\section{The isotropic average over wall normals}
\label{app:normals}

The Ohta--Jasnow--Kawasaki (OJK) correlation function describes domain growth with a scalar, nonconserved order parameter. Its derivation averages over the directions of the domain walls as if all directions were equivalent. A $p(2\times1)$ adsorbate layer on a rectangular substrate has two equivalent domains, related by a shift of one lattice spacing, but its two lattice axes are inequivalent. This appendix drops the isotropy and derives the correction to first order in the anisotropy.

\subsection{Where the assumption enters}

Let the walls be the zero contour of a smooth auxiliary field $m(\mathbf r,t)$, with unit normal $\mathbf n=\nabla m/|\nabla m|=(\cos\theta,\sin\theta)$. The walls are taken as thin and driven by curvature alone, with velocity along $\mathbf n$
\begin{equation}
 v=-a(\theta)\,\nabla\!\cdot\mathbf n .
 \label{eq:wall}
\end{equation}
The coefficient $a(\theta)>0$ has the dimension of a diffusivity. A contour of $m$ moves according to $\partial_t m+v|\nabla m|=0$. Inserting Eq.~(\ref{eq:wall}) and carrying out the divergence gives
\begin{equation}
 \partial_t m=a(\theta)\,(\delta_{ij}-n_in_j)\,\partial_i\partial_j m ,
 \label{eq:level}
\end{equation}
with summation over repeated indices. This equation is imposed on all contours of $m$, which fixes the field away from the walls.

Equation~(\ref{eq:level}) is nonlinear because $\mathbf n$ depends on $m$. The OJK closure replaces the coefficient by its average,
\begin{equation}
 D_{ij}=\langle a(\theta)(\delta_{ij}-n_in_j)\rangle .
 \label{eq:closure}
\end{equation}
The assumption examined here enters at this point: $a=a_0$ is taken as constant and the normals as uniformly distributed. Then $\langle n_in_j\rangle=\delta_{ij}/d$ in $d$ dimensions, and $D_{ij}=D\delta_{ij}$ with $D=a_0(d-1)/d$. For the layer, $d=2$ and $D=a_0/2$.

The initial field is Gaussian white noise with zero mean. Linear evolution keeps it Gaussian, and each Fourier mode decays as $\exp(-Dk^2t)$. The normalised correlator of $m$ at equal times is therefore $\exp(-r^2/8Dt)$. With the order parameter represented by $\mathrm{sgn}\,m$, the arcsine law for two jointly Gaussian variables of zero mean gives
\begin{equation}
 C_0(r,t)=\frac{2}{\pi}\arcsin\!\left[\exp\!\left(-\frac{r^2}{8Dt}\right)\right]
 =1-\frac{r}{\pi\sqrt{Dt}}+O(r^3).
 \label{eq:ojk}
\end{equation}
The structure factor is defined as $S(\mathbf k)=\int d^2r\,e^{-i\mathbf k\cdot\mathbf r}C(\mathbf r)$. Since $\nabla^2r=1/r$ and the transform of $1/r$ is $2\pi/k$, the transform of $r$ at $k\neq0$ is $-2\pi/k^3$. The linear term thus produces the Porod tail
\begin{equation}
 S_0(k)\simeq\frac{2}{\sqrt{Dt}\,k^3},\qquad k\sqrt{Dt}\gg1 .
 \label{eq:porod}
\end{equation}

\subsection{Closure without isotropy}

Let $x$ and $y$ be mirror axes of the layer. Then $a(\theta)$ contains only even cosine harmonics,
\begin{equation}
 a(\theta)=a_0\left[1+\varepsilon\cos2\theta+\varepsilon_4\cos4\theta+\dots\right],
 \label{eq:harmonics}
\end{equation}
where the higher coefficients are taken to be of order $\varepsilon$ or smaller. By the same symmetry $D_{ij}$ is diagonal. Write
\begin{equation}
 D_x=D(1-\eta),\qquad D_y=D(1+\eta).
 \label{eq:eta}
\end{equation}
In two dimensions $1-n_x^2=\sin^2\theta$ and $1-n_y^2=\cos^2\theta$. The sum and difference of the two diagonal elements of Eq.~(\ref{eq:closure}) are
\begin{equation}
 2D=\langle a\rangle,\qquad 2D\eta=\langle a\cos2\theta\rangle .
 \label{eq:moments}
\end{equation}

The average requires the distribution of normals, which the anisotropic field itself determines. For constant $D_x$ and $D_y$ the normalised correlator of $m$ is
\begin{equation}
 g(\mathbf r,t)=\exp\!\left(-\frac{x^2}{8D_xt}-\frac{y^2}{8D_yt}\right).
 \label{eq:g}
\end{equation}
Its negative second derivatives at the origin give the variances of $\partial_xm$ and $\partial_ym$, in units of $\langle m^2\rangle$, as $1/(4D_xt)$ and $1/(4D_yt)$. The two components are uncorrelated. Integrating their joint Gaussian density over the length of the gradient leaves the density of directions,
\begin{equation}
 p(\theta)=\frac{\sqrt{1-\eta^2}}{2\pi(1-\eta\cos2\theta)}
 =\frac{1+\eta\cos2\theta}{2\pi}+O(\eta^2).
 \label{eq:p}
\end{equation}
It does not depend on time, so constant $D_x$ and $D_y$ are consistent with the closure. The average is taken over points of the plane. Because $m$ and $\nabla m$ at the same point are independent in a homogeneous Gaussian field, conditioning on $m=0$ at that point leaves $p(\theta)$ unchanged.

Equations~(\ref{eq:harmonics}), (\ref{eq:moments}) and (\ref{eq:p}) give, to first order, $\langle a\rangle=a_0$ and $\langle a\cos2\theta\rangle=a_0(\varepsilon+\eta)/2$. Hence
\begin{equation}
 \eta=\frac{\varepsilon+\eta}{2}
 \quad\Longrightarrow\quad \eta=\varepsilon,\qquad D=\frac{a_0}{2}.
 \label{eq:result}
\end{equation}
The fourfold coefficient $\varepsilon_4$ drops out at this order. If $a(\theta)$ were made anisotropic but the normals kept uniform, the result would be $\eta=\varepsilon/2$. The redistribution of normals supplies the other half.

\subsection{A test by rescaling}

The factor in Eq.~(\ref{eq:result}) can be tested on an order parameter $\phi$ that obeys
\begin{equation}
 \partial_t\phi=K_x\partial_x^2\phi+K_y\partial_y^2\phi-V'(\phi),
 \label{eq:tdgl}
\end{equation}
where $V$ is a symmetric double well. Set $K_x=K(1-\kappa)$ and $K_y=K(1+\kappa)$. The coordinates $X=x\sqrt{K/K_x}$ and $Y=y\sqrt{K/K_y}$ make the equation isotropic, and the Allen--Cahn law for thin walls then holds with coefficient $K$. Transforming that law back to $x$ and $y$ gives Eq.~(\ref{eq:wall}) with
\begin{equation}
 a(\theta)=\frac{K_xK_y}{K_x\cos^2\theta+K_y\sin^2\theta}
 =\frac{K(1-\kappa^2)}{1-\kappa\cos2\theta},
 \label{eq:amodel}
\end{equation}
so that $\varepsilon=\kappa$ to first order.

White noise remains white under the rescaling, apart from its strength. The correlation function of the curvature dynamics is therefore isotropic in $X$ and $Y$, and its contours in the original plane are ellipses with axis ratio $\sqrt{K_x/K_y}$. In Eq.~(\ref{eq:g}) this requires $D_x/D_y=K_x/K_y$, or $\eta=\kappa$, in agreement with Eq.~(\ref{eq:result}). Inserting Eq.~(\ref{eq:amodel}) and the full density in Eq.~(\ref{eq:p}) into Eq.~(\ref{eq:moments}) shows that $\eta=\kappa$ and $D=K/2$ solve the closure for any $|\kappa|<1$.

The test also discriminates between averages. Weighting directions by wall length adds a factor $|\nabla m|$ and changes the density to one proportional to $(1-\eta\cos2\theta)^{-3/2}$. Then $\langle\cos2\theta\rangle=3\eta/4$ to first order, and the closure would give $\eta=2\varepsilon$, which contradicts the rescaling.

\subsection{Corrected correlation function and tail}

Let $\varphi$ be the polar angle of $\mathbf r$ and $u=r^2/8Dt$. To first order the exponent in Eq.~(\ref{eq:g}) is $-u(1+\varepsilon\cos2\varphi)$. Expanding the arcsine at fixed $u>0$ gives
\begin{equation}
 C(\mathbf r,t)=C_0(r,t)-\frac{2\varepsilon}{\pi}\,
 \frac{u\cos2\varphi}{\sqrt{e^{2u}-1}}+O(\varepsilon^2).
 \label{eq:dC}
\end{equation}
For $\varepsilon>0$ correlations decay faster along $x$, so the domains are elongated along $y$.

For the tail, the leading term at small distance is now $-(1/\pi)\sqrt{x^2/D_xt+y^2/D_yt}$. Scaling each coordinate by its own length $\sqrt{D_xt}$ or $\sqrt{D_yt}$ reduces the transform to the isotropic one. With $\psi$ the polar angle of $\mathbf k$,
\begin{equation}
 S(\mathbf k)\simeq\frac{2}{\sqrt{Dt}\,k^3}\,
 \frac{\sqrt{1-\eta^2}}{(1-\eta\cos2\psi)^{3/2}}
 =S_0(k)\left[1+\tfrac32\,\varepsilon\cos2\psi+O(\varepsilon^2)\right].
 \label{eq:tail}
\end{equation}
The power $k^{-3}$ survives, while its amplitude depends on direction. The average over $\psi$ has no first-order correction.

The autocorrelation exponent is also unchanged. At equal positions and times $t_1$ and $t_2$, each axis contributes a factor $[4t_1t_2/(t_1+t_2)^2]^{1/4}$ to the normalised correlator of $m$, and neither factor contains $D_x$ or $D_y$. For $t_2\gg t_1$ this gives $C\simeq(4/\pi)(t_1/t_2)^{1/2}$. With $L=\sqrt{Dt}$ and the convention $C\sim(L_1/L_2)^\lambda$, the exponent is $\lambda=1$, the value of $d/2$ in two dimensions.

\subsection{Size of the correction in a $p(2\times1)$ layer}

Consider a model layer at coverage one half. Sites carry $s=1$ if occupied and $s=-1$ if empty. Neighbours along $x$ contribute $J_xss'$ to the energy and neighbours along $y$ contribute $-J_yss'$, with $J_x,J_y>0$. The ground states are filled rows along $y$ alternating with empty ones. In mean-field theory the average of $s$ in column $i$ is written as $(-1)^i\phi$, so both kinds of bond contribute $-J\phi\phi'$. The identity
\begin{equation}
 -J\phi\phi'=\frac J2(\phi-\phi')^2-\frac J2(\phi^2+\phi'^2)
\end{equation}
gives, for slowly varying $\phi$, a gradient energy per site of $\frac12J_xb_x^2(\partial_x\phi)^2+\frac12J_yb_y^2(\partial_y\phi)^2$, where $b_x$ and $b_y$ are the lattice spacings. The layer is taken below its ordering temperature, with purely relaxational dynamics for $\phi$ and no coupling to coverage fluctuations. This is Eq.~(\ref{eq:tdgl}) with $K_x:K_y=J_xb_x^2:J_yb_y^2$, and
\begin{equation}
 \kappa=\frac{J_yb_y^2-J_xb_x^2}{J_yb_y^2+J_xb_x^2}.
 \label{eq:kappa}
\end{equation}

The spacings are assumed to be $b_x=0.30$~nm and $b_y=0.35$~nm, and the couplings are assumed to be $J_x=30$~meV and $J_y=27$~meV. Equation~(\ref{eq:kappa}) then gives $\kappa=0.101$, which serves as $\varepsilon$ in the first-order formulas. The layer is considered at the time when $\sqrt{Dt}=10$~nm.

The correction in Eq.~(\ref{eq:dC}) has its largest magnitude along the axes, where $u=1-e^{-2u}$. The positive root is $u=0.797$, which corresponds to $r=25.2$~nm. There $C_0=0.298$, and the correction is $-0.0259$ along $x$ and $+0.0259$ along $y$. At any other distance its magnitude is smaller.

A domain size can be read from the distance $r_{1/2}$ at which $C=1/2$. Equation~(\ref{eq:ojk}) gives $r_{1/2}=2\sqrt{Dt\ln2}$, and the first-order factor is $1-\frac12\varepsilon\cos2\varphi$. The full values replace $D$ by $D_x$ or $D_y$. The tail amplitude relative to $S_0$ follows from the two forms of Eq.~(\ref{eq:tail}).

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Isotropic & First order & Full closure\\
\hline
$r_{1/2}$ along $x$ (nm) & 16.65 & 15.81 & 15.79\\
$r_{1/2}$ along $y$ (nm) & 16.65 & 17.49 & 17.47\\
$S/S_0$, $\mathbf k$ along $x$ & 1 & 1.152 & 1.167\\
$S/S_0$, $\mathbf k$ along $y$ & 1 & 0.8483 & 0.8610\\
\hline
\end{tabular}
\end{center}

The largest relative difference between a first-order entry and the full one is 1.5\%. For this model layer the isotropic average misses a change of 5.06\% in the half-height distance along each axis and 15.2\% in the tail amplitude, both to first order. Between the two axes, the full tail amplitudes differ by a factor of 1.36.

The first-order tail amplitude is compared with that of the full closure in the figure, for $\mathbf k$ along each axis and as a function of $\kappa$, with $\varepsilon=\eta=\kappa$. The first-order lines lie below the full curves for both directions, and the gaps widen as $\kappa$ grows. At the value of the model layer, $\kappa=0.101$, marked by the vertical line, they are still small.

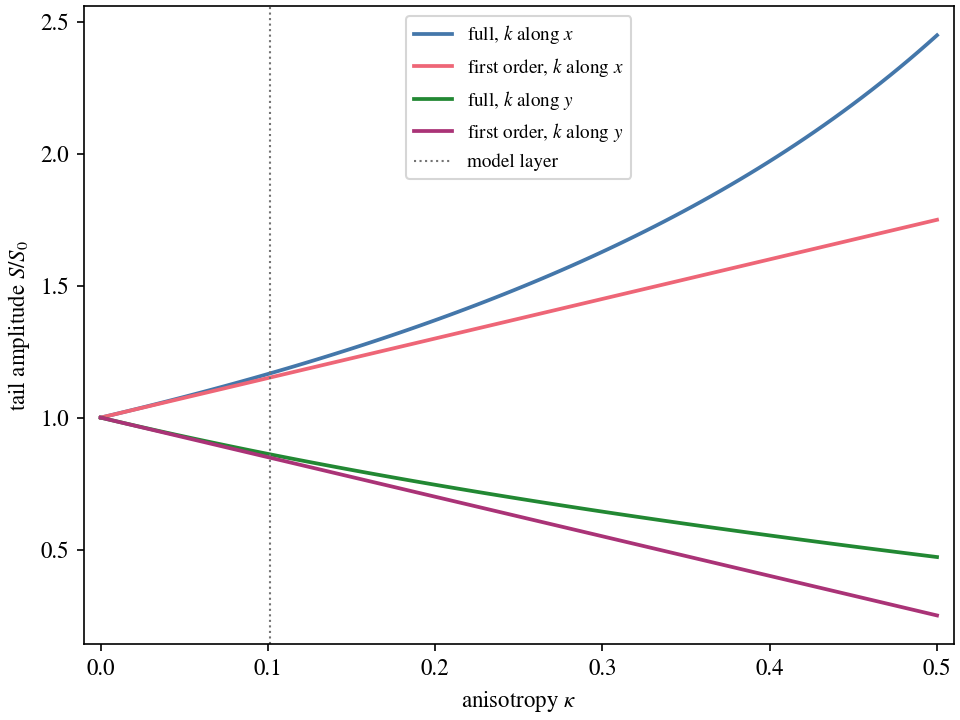

